# Which parameter moves the secondary-electron gate current?

A memory cell has zero substrate-source bias, and its drain voltage reverse-biases the drain-substrate junction. The gate current from secondary electrons is followed as one parameter changes at a time.

## Model and conventions

All currents are magnitudes in steady state.

- $I_D$ is the channel electron current arriving from the source, before any multiplication.
- $a$ is the mean number of holes made per channel electron.
- $b$ is the mean number of secondary electrons made per hole in the junction.
- $c$ is the mean number of further holes made per secondary.
- $P$ is the probability that a secondary is injected into the gate stack.

The means do not depend on current, and $b$, $c$ and $P$ are the same in every generation. $I_G$ counts injected secondaries and leaves out directly injected channel electrons.

One channel electron yields $ab$ secondaries in the first generation. These make $abc$ holes, which yield $ab(bc)$ secondaries in the second. Each generation is $bc$ times the one before, so for $bc<1$

$$I_G = P I_D\,ab\sum_{n=0}^{\infty}(bc)^n = \frac{P I_D\,ab}{1-bc}.$$

The cell has $b$ = 0.0001 and $I_D$ = 5.0 × 10⁻⁵ A. The assumed model values are $a$ = 0.05, $c$ = 0.2 and $P$ = 0.001. They give $bc$ = 2.0 × 10⁻⁵ and $I_G$ = 2.50 × 10⁻¹³ A.

## Question

How does $I_G$ respond to each of these changes, with all other parameters held fixed?

1. $a$ is doubled.
2. $c$ is doubled.
3. $c$ is set to zero.
4. $b$ is multiplied by $k$ = 100.

## Prediction by reasoning

1. Every generation starts from the $a$ holes of the channel electron, so every generation doubles, and so does $I_G$.
2. The first generation does not contain $c$. The second doubles, which adds a fraction $bc$ of the first. $I_G$ rises, by a relative amount $bc$ to leading order.
3. The first generation survives and all later ones vanish. $I_G$ falls, by a relative amount $bc$ to leading order.
4. The first generation grows by $k$, the second by $k^2$, and later ones by higher powers. $I_G$ therefore rises by more than $k$.

## Calculation

Dividing the new current by the old one gives the response:

| Change | Ratio new/old | Value |
|---|---|---|
| $a \to 2a$ | $2$ | 2.000000 |
| $c \to 2c$ | $\dfrac{1-bc}{1-2bc}$ | 1.000020 |
| $c \to 0$ | $1-bc$ | 0.999980 |
| $b \to kb$ | $\dfrac{k(1-bc)}{1-kbc}$ | 100.198397 |

The second and fourth rows require $2bc<1$ and $kbc<1$, which hold here. The relative rise in the second row is $bc/(1-2bc)$, and the relative fall in the third is exactly $bc$. In the fourth row, the excess over plain proportionality is

$$\frac{1}{k}\,\frac{k(1-bc)}{1-kbc}-1=\frac{(k-1)\,bc}{1-kbc},$$

or 0.198 %.

## Doubling the current through $c$ alone

Doubling $I_G$ requires the denominator to halve: $1-bc'=(1-bc)/2$. Hence

$$c'=\frac{1+bc}{2b},$$

which is 5000 holes per secondary, against the assumed 0.2. Doubling $a$ achieves the same gain with 0.1 holes per channel electron. In this model cell, $a$ sets the current in direct proportion, while $c$ acts through the small product $bc$.

The factor $m$ multiplies $a$, $b$ or $c$ in the plot of the ratio of new to old $I_G$, while all other parameters stay at the cell's values, with $b$ = 0.0001 and $c$ = 0.2 as the starting point. The curves for $a$ and $b$ rise together and separate only when $mbc$ is no longer small. The curve for $c$ stays close to 1 over most of the range and reaches 2 only at $m$ = 2.50 × 10⁴.

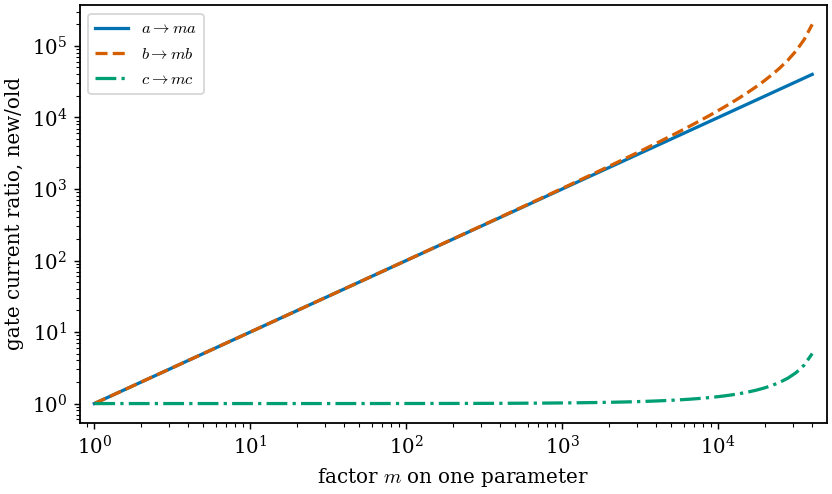

